\section{The diode with series resistance: closed solution and parameter extraction}

\subsection{Premises and conventions}

A solar cell in the dark is modelled as a junction in series with one ohmic resistance $R_s>0$. The photocurrent is zero, no shunt path bridges the junction, and the temperature $T$ is uniform. The current $I$ counts as positive when it enters the p-side terminal, and $V$ is the potential of the p-side terminal relative to the n-side terminal. The junction obeys
\begin{equation}
I=I_0\left[\exp\!\left(\frac{V_j}{nV_t}\right)-1\right],\qquad V_t=\frac{k_BT}{q},
\label{eq:junction}
\end{equation}
where $V_j$ is the voltage across the junction, $q>0$ is the elementary charge, and the saturation current $I_0>0$ and the ideality factor $n>0$ do not depend on $V_j$.

The same current flows through both series elements, so Kirchhoff's voltage law gives $V=V_j+IR_s$. With the abbreviation $a=nV_t$, equation \eqref{eq:junction} becomes
\begin{equation}
I=I_0\left[\exp\!\left(\frac{V-IR_s}{a}\right)-1\right].
\label{eq:implicit}
\end{equation}
The current stands on both sides. The first task is to solve \eqref{eq:implicit} for $I$ at given $V$; the second is to obtain $n$, $R_s$ and $I_0$ from measured pairs $(I,V)$.

\subsection{Closed solution for the current}

Adding $I_0$ to both sides of \eqref{eq:implicit} gives
\begin{equation}
I+I_0=I_0\exp\!\left(\frac{V-IR_s}{a}\right).
\label{eq:shifted}
\end{equation}
The right side is positive, hence $I>-I_0$ at every voltage. This permits the positive dimensionless variable
\begin{equation}
w=\frac{(I+I_0)R_s}{a}.
\label{eq:wdef}
\end{equation}
From \eqref{eq:wdef}, $IR_s/a=w-I_0R_s/a$. Multiplying \eqref{eq:shifted} by $R_s/a$ and inserting this expression in the exponent yields
\begin{equation}
w=\frac{I_0R_s}{a}\exp\!\left(\frac{V+I_0R_s}{a}\right)e^{-w}.
\end{equation}
Multiplication by $e^{w}$ collects the unknown on one side:
\begin{equation}
we^{w}=z,\qquad z=\frac{I_0R_s}{a}\exp\!\left(\frac{V+I_0R_s}{a}\right)>0.
\label{eq:wew}
\end{equation}

The function $we^w$ has derivative $(1+w)e^w$, which is positive for $w>0$. It rises continuously from $0$ at $w=0$ without bound. Equation \eqref{eq:wew} therefore has exactly one positive solution for each $z>0$. The principal branch $W$ of the Lambert function is the inverse of $we^w$ on $w\ge-1$, so this solution is $w=W(z)$. Solving \eqref{eq:wdef} for $I$ gives
\begin{equation}
\boxed{\,I=\frac{nV_t}{R_s}\,W\!\left[\frac{I_0R_s}{nV_t}\exp\!\left(\frac{V+I_0R_s}{nV_t}\right)\right]-I_0\,}
\label{eq:closed}
\end{equation}
Each step can be reversed, so \eqref{eq:closed} is equivalent to \eqref{eq:implicit} for forward and reverse voltages alike.

Two values check the signs. At $V=0$ the argument is $z=\delta e^{\delta}$ with
\begin{equation}
\delta=\frac{I_0R_s}{a},
\label{eq:delta}
\end{equation}
so $W(z)=\delta$ and $I=0$. For $V\to-\infty$, $z$ and $W(z)$ tend to zero, and $I\to-I_0$.

\subsection{Limits and bounds}

Since $w>0$, the relation $w=ze^{-w}$ implies $w<z$. Using this in the exponent gives $w>ze^{-z}$, and together
\begin{equation}
ze^{-z}<W(z)<z .
\label{eq:smallbound}
\end{equation}
Let $R_s\to0$ at fixed $V$. Then $z\to0$, while $(a/R_s)z=I_0\exp[(V+I_0R_s)/a]$ tends to $I_0\exp(V/a)$. Multiplied by $a/R_s$, both bounds in \eqref{eq:smallbound} tend to this value, so \eqref{eq:closed} reduces to $I=I_0[\exp(V/a)-1]$, the law of the junction without resistance.

For the resistive side, the logarithm of \eqref{eq:wew} is useful:
\begin{equation}
w+\ln w=\ln z=\frac{V+I_0R_s}{a}+\ln\frac{I_0R_s}{a}.
\label{eq:logform}
\end{equation}
If $z\ge e$, then $w\ge1$ because $we^w$ increases and equals $e$ at $w=1$. Hence $\ln w\ge0$ and \eqref{eq:logform} gives $w\le\ln z$. It follows that $\ln w\le\ln\ln z$, and a second use of \eqref{eq:logform} gives
\begin{equation}
\ln z-\ln\ln z\le W(z)\le\ln z\qquad(z\ge e).
\label{eq:largebound}
\end{equation}
Thus $w$ grows exponentially with $V$ while $z\ll1$, and $w/\ln z\to1$ for $z\to\infty$, where $\ln z$ is linear in $V$.

The incremental conductance follows by differentiating \eqref{eq:logform} with respect to $V$:
\begin{equation}
\left(1+\frac1w\right)\frac{dw}{dV}=\frac1a .
\end{equation}
Since $dI/dV=(a/R_s)\,dw/dV$,
\begin{equation}
\frac{dI}{dV}=\frac{1}{R_s}\,\frac{w}{1+w}.
\label{eq:conductance}
\end{equation}
The reciprocal is $dV/dI=R_s+R_s/w=R_s+a/(I+I_0)$, the sum of the ohmic resistance and the incremental resistance of the junction. At $w=1$ the two parts are equal.

\subsection{Logarithmic slope and apparent ideality}

Equation \eqref{eq:shifted} can be solved for the voltage with elementary functions. Dividing by $I_0$ and taking the logarithm gives
\begin{equation}
V=a\ln\!\left(1+\frac{I}{I_0}\right)+IR_s .
\label{eq:VofI}
\end{equation}
For $I>0$, $dV/d\ln I=I\,dV/dI$, so
\begin{equation}
\frac{dV}{d\ln I}=a\,\frac{I}{I+I_0}+IR_s .
\label{eq:slopeexact}
\end{equation}
For $I\gg I_0$ the fraction tends to one and
\begin{equation}
\boxed{\,\frac{dV}{d\ln I}=nV_t+IR_s\qquad(I\gg I_0)\,}
\label{eq:slope}
\end{equation}
Plotted against $I$, the logarithmic slope is a straight line with intercept $nV_t$ and gradient $R_s$.

The apparent ideality is defined as the value assigned to the diode when the local slope of $\ln I$ against $V$ is attributed to the junction alone:
\begin{equation}
n_{\mathrm{app}}=\frac{1}{V_t}\frac{dV}{d\ln I}.
\end{equation}
By \eqref{eq:slope}, $n_{\mathrm{app}}=n+IR_s/V_t$ for $I\gg I_0$. It equals $2n$ when $IR_s=nV_t$, that is, at
\begin{equation}
I_b=\frac{nV_t}{R_s},
\label{eq:bend}
\end{equation}
provided $I_b\gg I_0$, which is the condition $\delta\ll1$.

The error of \eqref{eq:bend} can be bounded without an expansion. Let $x=IR_s/a$. Setting \eqref{eq:slopeexact} equal to $2a$ and dividing by $a$ gives
\begin{equation}
\frac{x}{x+\delta}+x=2
\quad\Longleftrightarrow\quad
f(x)=x^2+(\delta-1)x-2\delta=0 .
\label{eq:quadratic}
\end{equation}
The product of the roots is $-2\delta<0$, so there is one positive root,
\begin{equation}
x_d=\frac{1-\delta+\sqrt{1+6\delta+\delta^2}}{2}.
\label{eq:xd}
\end{equation}
Direct substitution gives $f(1)=-\delta<0$ and $f(1+\delta)=2\delta^2>0$, hence $1<x_d<1+\delta$. Multiplication by $a/R_s$ turns this into
\begin{equation}
\frac{nV_t}{R_s}<I_d<\frac{nV_t}{R_s}+I_0
\end{equation}
for the current $I_d$ at which the apparent ideality is twice $n$. The estimate \eqref{eq:bend} is too low by less than the saturation current.

The terminal voltage at $I_b$ follows from \eqref{eq:VofI}:
\begin{equation}
V_b=nV_t\left[1+\ln\!\left(1+\frac{nV_t}{I_0R_s}\right)\right].
\label{eq:Vb}
\end{equation}
The resistance takes up the voltage $nV_t$ at this point. Let $I_{\mathrm{id}}=I_0[\exp(V/a)-1]$ be the current that the same terminal voltage would drive without resistance. Equation \eqref{eq:shifted} then reads
\begin{equation}
I_{\mathrm{id}}+I_0=(I+I_0)\exp\!\left(\frac{IR_s}{a}\right),
\label{eq:suppression}
\end{equation}
so at $I_b$ the resistance lowers $I+I_0$ by the factor $e$.

\subsection{Distinction from high injection}

An apparent ideality of 2 can also come from the junction itself. Consider a nondegenerate quasi-neutral region in high injection, where the electron and hole densities have a common value $c$. If the separation of the quasi-Fermi levels is $qV_j$, the product of the densities is $c^2=n_i^2\exp(V_j/V_t)$, with $n_i$ the intrinsic density. Therefore $c=n_i\exp[V_j/(2V_t)]$, and a current proportional to $c$ has $n=2$.

With $R_s=0$ such a junction has $n_{\mathrm{app}}=2$ at each current $I\gg I_0$ at which high injection holds. A junction with $n=1$ and $R_s>0$ has $n_{\mathrm{app}}=2$ at $I=V_t/R_s$, again for $I\gg I_0$. One local slope cannot separate these two cases. The apparent idealities at two currents $I'<I''$ that meet these conditions can: they agree in the first case and differ by $R_s(I''-I')/V_t$ in the second.

\subsection{Extraction from finite steps}

Measured data provide voltage differences instead of derivatives. Let two readings have currents $I_1<I_2$, both much larger than $I_0$. Integrating \eqref{eq:slope} over $\ln I$ gives
\begin{equation}
V_2-V_1=\int_{\ln I_1}^{\ln I_2}(a+IR_s)\,d\ln I
=a\ln\frac{I_2}{I_1}+R_s(I_2-I_1),
\end{equation}
because $I\,d\ln I=dI$. Division by $\ln(I_2/I_1)$ gives the chord relation
\begin{equation}
y=a+R_sL,\qquad
y=\frac{V_2-V_1}{\ln(I_2/I_1)},\qquad
L=\frac{I_2-I_1}{\ln(I_2/I_1)} .
\label{eq:chord}
\end{equation}
The chord slope $y$ thus lies on the line \eqref{eq:slope} when it is plotted at the logarithmic mean current $L$, whatever the step width.

Two chords fix the line. Take three readings with currents $I_1$, $rI_1$ and $r^2I_1$, where $r>1$. The chords have
\begin{equation}
y_1=\frac{V_2-V_1}{\ln r},\quad
y_2=\frac{V_3-V_2}{\ln r},\quad
L_1=\frac{(r-1)I_1}{\ln r},\quad
L_2=rL_1 .
\end{equation}
The gradient $(y_2-y_1)/(L_2-L_1)$ and the intercept $(ry_1-y_2)/(r-1)$ are
\begin{equation}
R_s=\frac{V_3-2V_2+V_1}{I_1(r-1)^2},
\label{eq:Rs}
\end{equation}
\begin{equation}
nV_t=\frac{r(V_2-V_1)-(V_3-V_2)}{(r-1)\ln r}.
\label{eq:a}
\end{equation}
For $I_1\gg I_0$, equation \eqref{eq:VofI} reads $V_1=a\ln(I_1/I_0)+I_1R_s$, which gives the third parameter,
\begin{equation}
I_0=I_1\exp\!\left(-\frac{V_1-I_1R_s}{nV_t}\right).
\label{eq:I0}
\end{equation}

The choice of abscissa matters. The arithmetic mean current of a chord that starts at $I_k$ is $(r+1)I_k/2$, while $L_k=(r-1)I_k/\ln r$. Replacing $L_k$ by the arithmetic mean stretches both abscissas by the same factor. The intercept is unchanged, and the gradient becomes $gR_s$ with
\begin{equation}
g=\frac{2(r-1)}{(r+1)\ln r}.
\label{eq:g}
\end{equation}
The difference $\ln r-2(r-1)/(r+1)$ vanishes at $r=1$ and has the derivative $(r-1)^2/[r(r+1)^2]$, which is positive for $r>1$. Hence $g<1$, and the arithmetic mean gives too small a resistance.

\subsection{Error bounds for the extraction}

\paragraph{Saturation current.} Equation \eqref{eq:VofI} can be written without approximation as
\begin{equation}
V=a\ln\frac{I}{I_0}+IR_s+\epsilon(I),\qquad
\epsilon(I)=a\ln\!\left(1+\frac{I_0}{I}\right).
\end{equation}
The term $\epsilon$ decreases with $I$ and satisfies $0<\epsilon(I)<aI_0/I$, since $\ln(1+u)<u$ for $u>0$. The chord slopes are therefore $y_k=a+R_sL_k-\eta_k$ with
\begin{equation}
0<\eta_k=\frac{\epsilon(I_k)-\epsilon(rI_k)}{\ln r}<\frac{aI_0}{I_k\ln r}.
\end{equation}
The error of the gradient is $(\eta_1-\eta_2)/(L_2-L_1)$, and that of the intercept is $(\eta_2-r\eta_1)/(r-1)$. In each numerator both terms are positive before subtraction, so its magnitude is smaller than the larger of their two bounds. With $L_2-L_1=I_1(r-1)^2/\ln r$ this gives
\begin{equation}
|\Delta R_s|<\frac{aI_0}{I_1^2(r-1)^2},\qquad
|\Delta a|<\frac{r}{(r-1)\ln r}\,\frac{aI_0}{I_1}.
\label{eq:I0bounds}
\end{equation}

\paragraph{Voltage readings.} Let each voltage be uncertain by at most $\pm u_V$, with the currents and $T$ known. The coefficients of $V_1,V_2,V_3$ in the numerator of \eqref{eq:Rs} are $1,-2,1$; those in \eqref{eq:a} are $-r,\,r+1,\,-1$. The sums of their magnitudes are $4$ and $2(r+1)$, so
\begin{equation}
|\Delta R_s|\le\frac{4u_V}{I_1(r-1)^2},\qquad
|\Delta a|\le\frac{2(r+1)u_V}{(r-1)\ln r}.
\label{eq:Vbounds}
\end{equation}
At fixed $r$, a larger $I_1$ tightens the bound on $R_s$ and leaves the bound on $nV_t$ unchanged.

\subsection{Numerical illustration: dark curve of a model silicon solar cell}

Consider a model silicon solar cell in the dark at $T=$ 300 K. Its readings are assumed data: 0.5765 V at 20 mA, 0.6345 V at 80 mA, and 0.7375 V at 320 mA. Each voltage has an assumed uncertainty of at most 0.05 mV. The currents form a geometric sequence with $r=4$, and $V_t=$ 25.9 mV.

\paragraph{Extraction.} The chord slopes are $y_1=$ 41.8 mV and $y_2=$ 74.3 mV, at the logarithmic mean currents $L_1=$ 43.3 mA and $L_2=$ 173 mA. Equations \eqref{eq:Rs} and \eqref{eq:a} give
\[
R_s=0.250\ \Omega,\qquad nV_t=31.0\ \mathrm{mV},\qquad n=1.20.
\]
The reading bounds \eqref{eq:Vbounds} amount to 0.0011 $\Omega$ for $R_s$ and, after division by $V_t$, to 0.0047 for $n$. Equation \eqref{eq:I0} gives $I_0=$ 0.20 nA when the readings are taken at face value. For a diode with these parameters, the bounds \eqref{eq:I0bounds} are smaller than the reading bounds, so the voltage readings set the larger limit on the accuracy. Arithmetic mean currents would have multiplied the extracted resistance by $g=$ 0.866.

\paragraph{Bend of the curve.} The apparent ideality reaches $2n=$ 2.40 at $I_b=$ 124 mA, where \eqref{eq:Vb} gives the terminal voltage $V_b=$ 0.659 V. The first two readings lie below this current and the third lies above it.

\paragraph{Current at a chosen voltage.} At $V=$ 0.70 V the argument of the Lambert function is $z=$ 10.2, and $W(z)=$ 1.76. The closed solution \eqref{eq:closed} gives
\[
I=218\ \mathrm{mA}.
\]
The resistance then takes up 54.4 mV, and the apparent ideality is 3.31. Without the resistance, the same junction would carry 1260 mA at this terminal voltage. The ratio of the two currents is 5.78, in accordance with \eqref{eq:suppression}.

The terminal voltage $V$ is varied in the plot of the dark current with and without the series resistance, at fixed $T=$ 300 K, $n=$ 1.20, $I_0=$ 0.20 nA and, for the curve with resistance, $R_s=$ 0.250 $\Omega$. The two curves nearly coincide at the low-voltage end and separate increasingly as $V$ rises through $V_b$. The three readings lie on the curve with resistance, whose parameters were extracted from them.

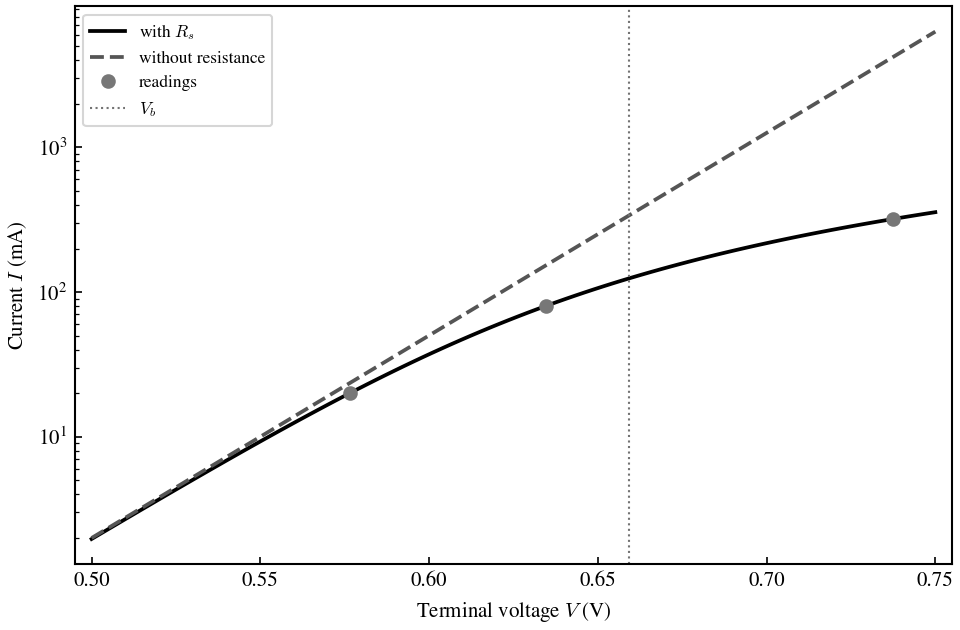

